# Bohart-Adams breakthrough curve of a dry bed

A gas stream carries boron trichloride at concentration $c_0$ into a packed bed of hydroxide-form resin. The resin binds BCl₃ irreversibly, at a rate proportional to the gas concentration and to the unused capacity. With $T$ the scaled time since the gas reached the outlet and $N$ the scaled bed length, the outlet concentration is

$$\frac{c}{c_0}=\frac{e^{T}}{e^{T}+e^{N}-1},\qquad N=\frac{k q_b L}{u},\qquad T=k c_0\left(t-\frac{\varepsilon L}{u}\right).$$

The sections below derive this curve, invert it for the service time and apply it to a model bed.

## 1. Premises and conventions

The coordinate $z$ runs along the bed from the inlet, $z=0$, to the outlet, $z=L$. The clock time $t$ starts when BCl₃ first enters.

| Symbol | Meaning | Unit |
|---|---|---|
| $c(z,t)$ | moles of BCl₃ per volume of gas | mol m⁻³ |
| $q(z,t)$ | moles of BCl₃ bound per volume of bed | mol m⁻³ |
| $q_b$ | capacity, the largest value of $q$ | mol m⁻³ |
| $u$ | superficial velocity: gas volume flow per total cross-section | m s⁻¹ |
| $\varepsilon$ | gas-filled fraction of the bed volume | none |
| $k$ | rate constant of uptake | m³ mol⁻¹ s⁻¹ |

The model rests on these premises:

1. The gas moves in plug flow, without axial dispersion.
2. Temperature, pressure, $u$, $\varepsilon$, $k$ and $q_b$ are constant and uniform.
3. The bed is fresh at the start: $q=0$ and $c=0$ for $t<0$.
4. The inlet concentration is $c(0,t)=c_0$ for $t>0$.
5. Uptake is irreversible and follows
$$\frac{\partial q}{\partial t}=k\,c\,(q_b-q). \tag{1}$$

For the resin, write $\mathrm{P^+}$ for a fixed cationic site. The model lumps the uptake into one step without a gaseous product:

$$\mathrm{BCl_3+4\,P^+OH^-\rightarrow P^+[B(OH)_4]^-+3\,P^+Cl^-}.$$

Each BCl₃ uses four hydroxide sites. If the bed holds $n_{\mathrm{OH}}$ accessible sites per volume, in moles, then

$$q_b=\frac{n_{\mathrm{OH}}}{4}. \tag{2}$$

Both $q$ and $q_b$ therefore count BCl₃, not hydroxide.

## 2. Mass balance

Take a slice of bed between $z_1$ and $z_2$, per unit of cross-section. It holds $\varepsilon c$ moles of BCl₃ in the gas and $q$ moles on the resin per volume of bed. Gas brings in $u\,c(z_1,t)$ and carries out $u\,c(z_2,t)$. Conservation gives

$$\frac{d}{dt}\int_{z_1}^{z_2}(\varepsilon c+q)\,dz=u\,c(z_1,t)-u\,c(z_2,t). \tag{3}$$

Where $c$ and $q$ are smooth, the right side equals $-\int_{z_1}^{z_2}u\,\partial c/\partial z\,dz$. Since the slice is arbitrary, the integrands must match:

$$\varepsilon\frac{\partial c}{\partial t}+u\frac{\partial c}{\partial z}+\frac{\partial q}{\partial t}=0. \tag{4}$$

## 3. Arrival of the gas

The inlet concentration jumps from 0 to $c_0$ at $t=0$, so a jump in $c$ travels into the bed. Let its speed be $v$, and let $[f]$ denote the value of $f$ just behind the jump minus the value just ahead.

Apply (3) to a slice that contains the jump and shrink the slice onto it. The content grows at the rate $v(\varepsilon[c]+[q])$, while the net inflow is $u[c]$. Hence

$$v\left(\varepsilon[c]+[q]\right)=u[c].$$

By (1), the rate of change of $q$ is finite when $c$ is finite. At a fixed place $q$ is thus continuous in time, and it is still zero immediately after the jump passes. So $[q]=0$, and for a nonzero jump in $c$

$$v=\frac{u}{\varepsilon}.$$

The gas reaches position $z$ at $t=\varepsilon z/u$. Define the local time since arrival,

$$\tau=t-\frac{\varepsilon z}{u}. \tag{5}$$

For $\tau<0$ both $c$ and $q$ are zero. At $\tau=0$ the resin is still fresh, which supplies the initial condition $q=0$ at every $z$.

## 4. Equations in local time

Now regard $c$ and $q$ as functions of $z$ and $\tau$. The chain rule gives

$$\left.\frac{\partial c}{\partial t}\right|_z=\frac{\partial c}{\partial\tau},\qquad
\left.\frac{\partial c}{\partial z}\right|_t=\left.\frac{\partial c}{\partial z}\right|_\tau-\frac{\varepsilon}{u}\frac{\partial c}{\partial\tau}.$$

In (4) the two terms with $\varepsilon\,\partial c/\partial\tau$ cancel. What remains is

$$u\left.\frac{\partial c}{\partial z}\right|_\tau=-\frac{\partial q}{\partial\tau}=-k\,c\,(q_b-q). \tag{6}$$

The gas stored in the voids has not been neglected. The shift of the clock accounts for it in full.

Introduce the scaled variables

$$C=\frac{c}{c_0},\qquad S=1-\frac{q}{q_b},\qquad X=\frac{k q_b z}{u},\qquad T=k c_0\tau.$$

$S$ is the free fraction of the capacity. Dividing the gas equation in (6) by $k c_0 q_b$ gives the first equation below. Dividing (1) by the same factor, with $\partial q/\partial\tau=-q_b k c_0\,\partial S/\partial T$, gives the second:

$$\frac{\partial C}{\partial X}=-CS,\qquad \frac{\partial S}{\partial T}=-CS. \tag{7}$$

The conditions are

$$C(0,T)=1,\qquad S(X,0)=1. \tag{8}$$

At the outlet $X=N=k q_b L/u$.

## 5. Solution

The right sides of (7) are equal, so

$$\frac{\partial C}{\partial X}=\frac{\partial S}{\partial T}. \tag{9}$$

This allows both unknowns to be written as derivatives of one function. Define

$$\varphi(X,T)=X+\int_0^T C(X,T')\,dT'.$$

Its derivative with respect to $T$ is $C$. Its derivative with respect to $X$ follows from (9) and $S(X,0)=1$:

$$\frac{\partial\varphi}{\partial X}=1+\int_0^T\frac{\partial S}{\partial T'}\,dT'=1+S(X,T)-S(X,0)=S(X,T).$$

Thus $C=\partial\varphi/\partial T$ and $S=\partial\varphi/\partial X$. The first equation of (7) becomes

$$\frac{\partial^2\varphi}{\partial X\,\partial T}=-\frac{\partial\varphi}{\partial X}\frac{\partial\varphi}{\partial T}. \tag{10}$$

The nonlinear term disappears when the new unknown is $w=e^{\varphi}$, because

$$\frac{\partial^2 w}{\partial X\,\partial T}=e^{\varphi}\left(\frac{\partial^2\varphi}{\partial X\,\partial T}+\frac{\partial\varphi}{\partial X}\frac{\partial\varphi}{\partial T}\right)=0.$$

Integrating over $X$ from 0 and over $T$ from 0 gives

$$w(X,T)=w(X,0)+w(0,T)-w(0,0).$$

The edge values follow from the definition of $\varphi$. At $T=0$ the integral vanishes and $\varphi(X,0)=X$. At $X=0$ the inlet condition $C=1$ gives $\varphi(0,T)=T$. Therefore

$$w(X,T)=e^{X}+e^{T}-1. \tag{11}$$

Since $C=\partial\ln w/\partial T$ and $S=\partial\ln w/\partial X$,

$$C=\frac{e^{T}}{e^{T}+e^{X}-1},\qquad S=\frac{e^{X}}{e^{T}+e^{X}-1}. \tag{12}$$

Direct differentiation confirms that these functions solve (7):

$$\frac{\partial C}{\partial X}=-\frac{e^{T}e^{X}}{(e^{T}+e^{X}-1)^2}=-CS=\frac{\partial S}{\partial T}.$$

They also satisfy (8). Setting $X=N$ gives the breakthrough curve

$$\boxed{\frac{c(L,t)}{c_0}=\frac{e^{T}}{e^{T}+e^{N}-1}\qquad(T\ge 0)} \tag{13}$$

with $T=k c_0(t-\varepsilon L/u)$. Before arrival, at $T<0$, the outlet concentration is zero.

## 6. Shape of the curve

Divide numerator and denominator of (13) by $e^T$:

$$C=\frac{1}{1+A e^{-T}},\qquad A=e^{N}-1. \tag{14}$$

This is a logistic curve, and differentiation gives

$$\frac{dC}{dT}=C(1-C)>0.$$

The outlet concentration rises steadily from $c_0e^{-N}$ at arrival towards $c_0$. If $N\ge\ln 2$, it passes $C=1/2$ at $T=\ln(e^N-1)\ge 0$, where the slope has its largest value, $1/4$.

Rearranging (14) and taking the logarithm gives a straight line in time:

$$\ln\left(\frac{c_0}{c}-1\right)=\ln\left(e^{N}-1\right)-k c_0\tau. \tag{15}$$

For outlet data that obey the model, the slope of this line is $-k c_0$ and yields $k$. The intercept then yields $N$, and with it $q_b=Nu/(kL)$.

**Total uptake.** The area above the breakthrough curve must account for the full capacity. From (14),

$$\int_0^\infty(1-C)\,dT=\Big[-\ln\left(1+Ae^{-T}\right)\Big]_0^\infty=\ln(1+A)=N.$$

In dimensional form, the captured amount per cross-section is $u c_0\cdot N/(k c_0)=q_bL$, as conservation requires.

**Moving front.** Inside the bed, (12) reads $C=1/(1+e^{X-T}-e^{-T})$. Compare it with the travelling profile $C_w=1/(1+e^{X-T})$:

$$C-C_w=\frac{e^{-T}}{(1+e^{X-T}-e^{-T})(1+e^{X-T})}.$$

Since $e^X\ge 1$, both factors in the denominator are at least 1. The difference thus lies between 0 and $e^{-T}$, and the profile approaches a front of fixed shape as $T$ grows. The centre of $C_w$ lies at $X=T$. With (5) this means

$$k q_b\frac{z}{u}=k c_0\left(t-\frac{\varepsilon z}{u}\right)\quad\Rightarrow\quad z=\frac{u c_0}{q_b+\varepsilon c_0}\,t.$$

## 7. Service time and used capacity

Let $c_b$ be the outlet limit, with $0<c_b<c_0$. Solving (15) for the time gives

$$T_b=\ln\left(e^{N}-1\right)-\ln\left(\frac{c_0}{c_b}-1\right),\qquad \tau_b=\frac{T_b}{k c_0}. \tag{16}$$

The clock reading at breakthrough is $t_b=\tau_b+\varepsilon L/u$.

A positive service time after arrival requires $T_b>0$, which means $e^N>c_0/c_b$. In terms of length,

$$L>L_{\min}=\frac{u}{k q_b}\ln\frac{c_0}{c_b}. \tag{17}$$

A shorter bed exceeds the limit as soon as the gas arrives, however fresh the resin is.

The same length measures the capacity left at breakthrough. The first equation of (7) can be written $\partial\ln C/\partial X=-S$. Integrate it over the bed at fixed $T$, with $C=1$ at the inlet:

$$\int_0^N S\,dX=-\ln C(N,T).$$

At $T=T_b$ the right side is $\ln(c_0/c_b)$. The used fraction of the capacity is therefore

$$\eta=1-\frac{1}{N}\int_0^N S\,dX=1-\frac{\ln(c_0/c_b)}{N}=1-\frac{L_{\min}}{L}. \tag{18}$$

The integral is taken at fixed $\tau$. It describes each layer at the same time after its own gas arrival, so at the outlet's arrival-based time $\tau_b$ a layer at $z$ is read at clock time $\tau_b+\varepsilon z/u$.

## 8. Numerical illustration: BCl₃ on a model resin bed

A nitrogen stream contains 500 ppm of BCl₃ by mole at 100 kPa and 300 K. It enters a bed of length 0.5 m at a superficial velocity of 0.1 m/s. The chosen outlet limit is 1 ppm.

The resin is a model sorbent with these assumed parameters:

- accessible hydroxide sites: $n_{\mathrm{OH}}=$ 1000 mol per m³ of bed;
- sites used per BCl₃: 4, from the assumed uptake step;
- rate constant: $k=$ 0.02 m³ mol⁻¹ s⁻¹;
- gas-filled fraction: $\varepsilon=$ 0.4.

**Inlet concentration.** With the ideal-gas law, mole fraction $y_0$, pressure $p$, gas constant $R$ and temperature $\Theta$,

$$c_0=\frac{y_0p}{R\Theta}.$$

This gives $c_0=$ 0.0200 mol m⁻³. At fixed temperature and pressure, the ratio of mole fractions equals the ratio of concentrations, so $c_0/c_b=$ 500.

**Scaled length.** Equation (2) gives $q_b=$ 250 mol m⁻³, and the bed has $N=k q_bL/u=$ 25. By (17) the minimum length is 0.124 m, which is shorter than the bed.

**Service time.** Equation (16) gives $T_b=$ 18.8, so the limit is reached 13.0 h after the gas arrives at the outlet. The arrival itself takes $\varepsilon L/u=$ 2 s.

For comparison, the inflow would supply the full bed capacity in the time $q_bL/(u c_0)=N/(k c_0)=$ 17.3 h. By (18), the used fraction at breakthrough is 75.1 %.

The shortest bed exceeds the outlet limit from the moment the gas arrives, whereas the two longer beds cross it only hours later. The curves show the outlet mole fraction from (13) against the time after arrival, for $L=$ 0.1, 0.3 and 0.5 m. The inlet mole fraction of 500 ppm, the superficial velocity of 0.1 m/s and the other parameters of the model bed are held fixed.

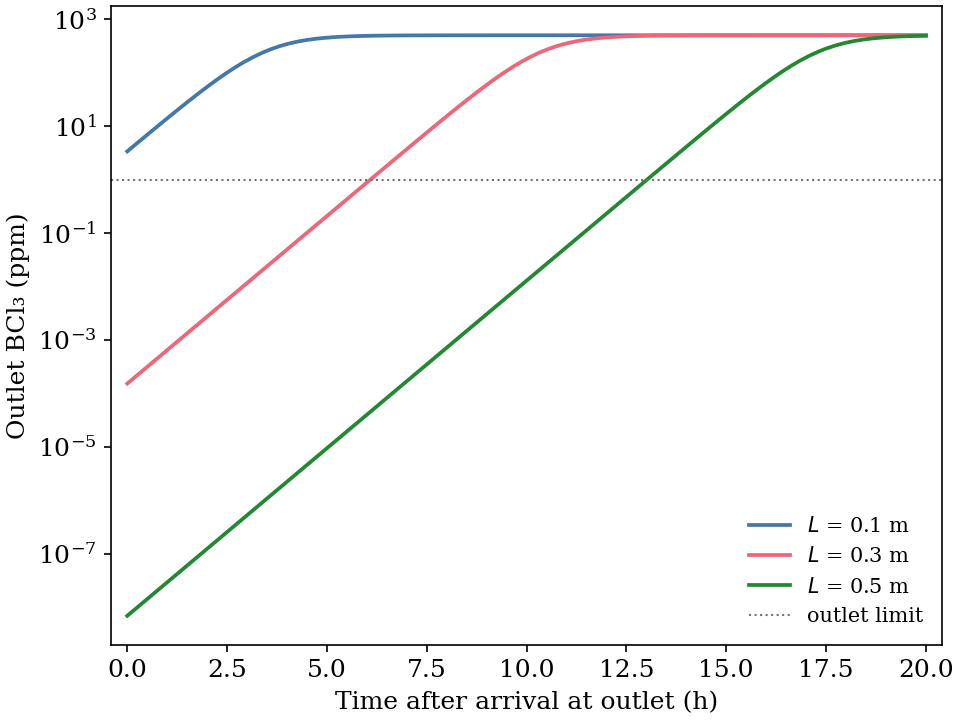

Equation (13) also gives the outlet mole fraction at other times:

| $T/N$ | Time after arrival at outlet (h) | Outlet BCl₃ (ppm) |
|---|---|---|
| 0.6 | 10.4 | 0.0227 |
| 0.7 | 12.1 | 0.276 |
| 0.8 | 13.9 | 3.35 |
| 0.9 | 15.6 | 37.9 |
| 1.0 | 17.3 | 250 |

These times belong to the model bed with the assumed site density and rate constant. Under its premises, the bed must be taken off line no later than 13.0 h after BCl₃ first enters to keep the outlet at or below 1 ppm.